# The best reverse body bias when the junction leaks too

## One transistor, two leakage paths

Take a single n-channel transistor of a model 65 nm bulk logic process with heavy halo doping. Its gate and source are at 0 V and its drain is at the supply voltage $V$. The body is at $-B$, so $B\ge 0$ is the reverse body bias. Temperature and supply voltage are fixed.

Two currents enter the drain, both counted as positive:

- the subthreshold current $S=I_s e^{-aB}$, which leaves through the source;
- the junction tunnelling current $J=I_j e^{cB}$, which leaves through the body.

The rates $a$ and $c$ are positive, and $I_s$ and $I_j$ are the two currents at zero bias. The total leakage is

$$I(B)=I_s e^{-aB}+I_j e^{cB}.$$

The setting gives $r=I_s/I_j=$ 20. For the smallest model, assume $c=$ 2 V⁻¹ and $a=2c$. The numbers below therefore belong to this model. The ratio of two turns the search for the minimum into algebra with one cube root.

**Predict.** At zero bias the subthreshold current is 20 times the junction current. As $B$ grows, the two become equal at some point. Is the total least there, before it, or after it?

Write down a choice before reading on.

## Look at the slope where the currents cross

Differentiating the two exponentials gives

$$\frac{dI}{dB}=-aS+cJ=c\,(J-2S).$$

At the crossing $S=J$, so the slope is $-cJ$, which is negative. The total is still falling, and more reverse bias still helps. The minimum lies after the crossing.

The reason is in the rates. A small step $\delta B$ removes $aS\,\delta B$ of subthreshold current and adds $cJ\,\delta B$ of junction current. With equal currents and $a=2c$, the step removes twice as much as it adds.

**Predict.** What must the ratio $S/J$ be when a small step neither gains nor loses?

The gain and the loss cancel when $2S=J$, so $S/J=1/2$. At the optimum the subthreshold current carries one third of the leakage and the junction carries two thirds.

## Solve the small model without calculus

Let $y=e^{cB}$. Zero bias is $y=1$, and reverse bias is $y>1$. Because $a=2c$, the subthreshold factor is $e^{-aB}=y^{-2}$, and

$$\frac{I}{I_j}=\frac{r}{y^2}+y.$$

Define $y_0=(2r)^{1/3}$, so that $r=y_0^3/2$. Now subtract $\tfrac32 y_0$ from the total and put everything over one denominator:

$$\frac{r}{y^2}+y-\frac32 y_0=\frac{y_0^3+2y^3-3y_0y^2}{2y^2}.$$

**Predict.** The numerator vanishes at $y=y_0$. If $y_0$ is a minimum and not a crossing of zero, how must the factor $(y-y_0)$ appear?

It must appear squared. Expanding the product confirms the factorisation

$$\frac{r}{y^2}+y-\frac32 y_0=\frac{(y-y_0)^2\,(2y+y_0)}{2y^2}.$$

For positive $y$ the right side is never negative, and it is zero at $y=y_0$ alone. That proves the minimum in one line. If $y_0\ge 1$, the best reverse bias and the least leakage are

$$B^*=\frac{\ln(2r)}{3c},\qquad I^*=\frac32\,(2r)^{1/3}I_j .$$

The separate currents are $J^*=y_0I_j$ and $S^*=rI_j/y_0^2=\tfrac12y_0I_j$. Their ratio is $1/2$, as the slope argument required.

## Put in the numbers

Here $2r=$ 40, so $y_0=$ 3.42 and $B^*=$ 0.615 V. The table gives currents in units of $I_j$. Its last column is the slope $dI/dB$ in units of $cI_j$.

| Point | $B$ (V) | $S/I_j$ | $J/I_j$ | $I/I_j$ | slope |
|---|---|---|---|---|---|
| zero bias | 0 | 20 | 1 | 21 | −39 |
| equal currents | 0.499 | 2.71 | 2.71 | 5.43 | −2.71 |
| optimum | 0.615 | 1.71 | 3.42 | 5.13 | 0 |
| too much bias | 1 | 0.366 | 7.39 | 7.76 | 6.66 |

The optimum cuts the leakage by a factor of 4.09 from its zero-bias value. Stopping at equal currents leaves 5.83 % more leakage than the minimum. This excess does not depend on $r$, because

$$\frac{2r^{1/3}}{\tfrac32(2r)^{1/3}}=\frac{4}{3\cdot 2^{1/3}}.$$

Current in units of $I_j$ is plotted against the reverse body bias $B$ for the total and its two parts, with $r=$ 20, $c=$ 2 V⁻¹ and $a=2c$ held fixed. The total is still falling where the two parts cross, and it reaches its minimum at a larger bias, where the junction current is already the greater one.

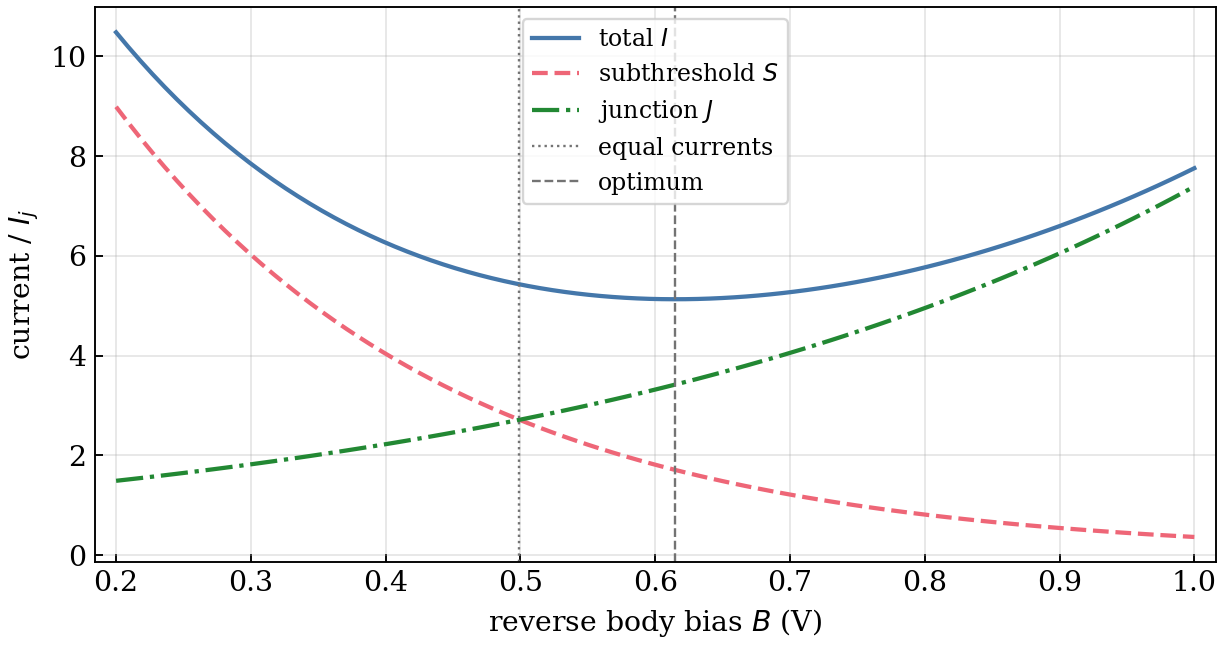

## Compare with the general statement

Now let $a$ and $c$ be any positive rates.

**Predict.** In the small model the optimum had $S/J=1/2$. Does the general ratio become $a/c$ or $c/a$?

Set the slope to zero:

$$-aI_se^{-aB}+cI_je^{cB}=0\quad\Longrightarrow\quad \frac{S}{J}=\frac{c}{a}.$$

The current with the larger rate has the smaller share. Collecting the exponentials gives $e^{(a+c)B}=aI_s/(cI_j)$, and hence

$$\boxed{B^*=\frac{1}{a+c}\ln\frac{aI_s}{cI_j}}$$

The second derivative is $a^2S+c^2J$, which is positive at every bias. The slope therefore rises steadily, and the stationary point is the single minimum of the function.

To find the least current, write $S^*=cK$ and $J^*=aK$, which builds in the ratio. The product $S^{c/(a+c)}J^{a/(a+c)}$ does not depend on $B$, since the exponents $-ac/(a+c)$ and $+ac/(a+c)$ cancel. Equating its values at zero bias and at the optimum fixes $K$, and the total $(a+c)K$ is

$$I^*=(a+c)\left(\frac{I_s}{c}\right)^{c/(a+c)}\left(\frac{I_j}{a}\right)^{a/(a+c)}.$$

Set $a=2c$ to compare:

| Quantity | General statement | Small model |
|---|---|---|
| $S^*/J^*$ | $c/a$ | $1/2$ |
| $B^*$ | $\ln[aI_s/(cI_j)]/(a+c)$ | $\ln(2r)/(3c)$ |
| $I^*$ | formula above | $\tfrac32(2r)^{1/3}I_j$ |

For the last row, the general formula becomes $3c\,(I_s/c)^{1/3}(I_j/2c)^{2/3}=3(I_sI_j^2/4)^{1/3}$. This equals $\tfrac32(2r)^{1/3}I_j$, so the two solutions agree term by term.

## What if the formula gives a negative bias?

Suppose another model transistor has the same rates but an assumed ratio $I_s/I_j=$ 0.4. The logarithm then gives −0.0372 V.

**Predict.** Reverse bias means $B\ge0$. Should this transistor receive the magnitude of that number, or no bias?

It should receive no bias. In the small model,

$$\frac{d}{dy}\left(\frac{r}{y^2}+y\right)=1-\left(\frac{y_0}{y}\right)^3 .$$

If $y_0<1$, this is positive for every $y\ge1$. Each step of reverse bias adds leakage, starting with the first. The best allowed point is the end of the range, $B=0$.

The same argument works for general rates. The slope rises with $B$ and is zero at $B^*$. If $B^*<0$, the slope is positive throughout $B\ge0$. Both cases fit in one expression:

$$B_{\text{best}}=\max\left(0,\ \frac{1}{a+c}\ln\frac{aI_s}{cI_j}\right).$$

Reverse bias pays when $aI_s>cI_j$. In the small model this means $r>1/2$, so it can pay even when the junction current is already the larger one at zero bias. When zero bias is best because $B^*<0$, the ratio $S/J$ at that point is $I_s/I_j$, which is below $c/a$. The balance rule belongs to the stationary point, not to the end of the range.

## Make the junction leak more

Let a heavier halo multiply $I_j$ by an assumed factor $k=$ 10, while $I_s$, $a$ and $c$ stay as they were.

**Predict.** Does the best bias fall by a factor of $k$, or by a fixed voltage?

The factor sits inside the logarithm, so the best bias falls by a fixed voltage as long as the result is not negative:

$$\Delta B^*=-\frac{\ln k}{a+c}.$$

In the small model the drop is 0.384 V, and the new optimum is 0.231 V. The least current grows as $I_j^{a/(a+c)}$, here as $k^{2/3}$, which is a factor of 4.64. The benefit of biasing shrinks: the ratio of zero-bias leakage to least leakage is now 1.26, compared with 4.09 before.

## Miss the optimum by a little

Let the bias be $B^*+\delta$. The two currents start from the shares $c/(a+c)$ and $a/(a+c)$, so

$$\frac{I(B^*+\delta)}{I^*}=\frac{c\,e^{-a\delta}+a\,e^{c\delta}}{a+c}=1+\frac{ac}{2}\delta^2+\cdots$$

The linear terms cancel.

**Predict.** With $a=2c$, which costs more: a bias that is too small by $|\delta|$, or too large by the same amount?

Write $x=c|\delta|$ and subtract the second cost from the first. The difference, in units of $I^*$, is

$$\frac{2\sinh 2x-4\sinh x}{3}=\frac43\sinh x\,(\cosh x-1)>0 .$$

Too little bias costs more, because the subthreshold exponential is the steeper one. For an error of 0.1 V, the excess is 4.31 % on the low side and 3.77 % on the high side.

## From least current to least power

The minimum so far is of current. Power weights the two paths differently. The subthreshold current falls through $V$, while the junction current falls through $V+B$. With ideal supplies for drain and body, the leakage power is

$$P=VS+(V+B)J .$$

**Predict.** Is the bias for least power below or above $B^*$?

Differentiate:

$$\frac{dP}{dB}=V\frac{dI}{dB}+J+cBJ .$$

At $B^*$ the first term is zero and the others are positive. Beyond $B^*$ all three are positive. The least power therefore needs less reverse bias than the least current.

In the small model put $x=cB$ and $v=cV$. The stationary condition is

$$(1+v+x)\,e^{3x}=2vr .$$

Its left side rises with $x$, so there is one solution with $x>0$ when $2vr>1+v$. With $W$ the principal Lambert function, defined by $We^{W}=z$ for positive $z$,

$$x=\frac13W\!\left(6vr\,e^{3(1+v)}\right)-1-v .$$

For an assumed supply of 1 V the bias for least power is 0.499 V, against 0.615 V for least current. Using the latter would cost 6.61 % more leakage power than the minimum.

## Check yourself

**1. Equal rates.** Keep $r=$ 20 and $c=$ 2 V⁻¹, but set $a=c$. Find the optimum ratio, the bias and the least total current.

*Solution.* The ratio is $c/a=1$, so the minimum now falls where the currents cross. The bias is $\ln r/(2c)=$ 0.749 V, and the least current is $2\sqrt{I_sI_j}=$ 8.94 $I_j$.

**2. Start from a trial bias.** In the original small model, with $a=2c$, a made-up reading at an unknown reverse bias $B_1$ gives $S_1/J_1=$ 0.1. Which way should the bias move, and how far?

*Solution.* Measure bias from $B_1$. The currents keep their exponential form, with $S_1$ and $J_1$ in place of $I_s$ and $I_j$. The required move is

$$\Delta B=\frac{1}{a+c}\ln\frac{aS_1}{cJ_1}=\frac{\ln(2S_1/J_1)}{3c}=$$

−0.268 V. The negative sign calls for less reverse bias. The trial bias itself was $B_1=\ln(rJ_1/S_1)/(3c)=$ 0.883 V, and the sum of the two is 0.615 V, the optimum found earlier.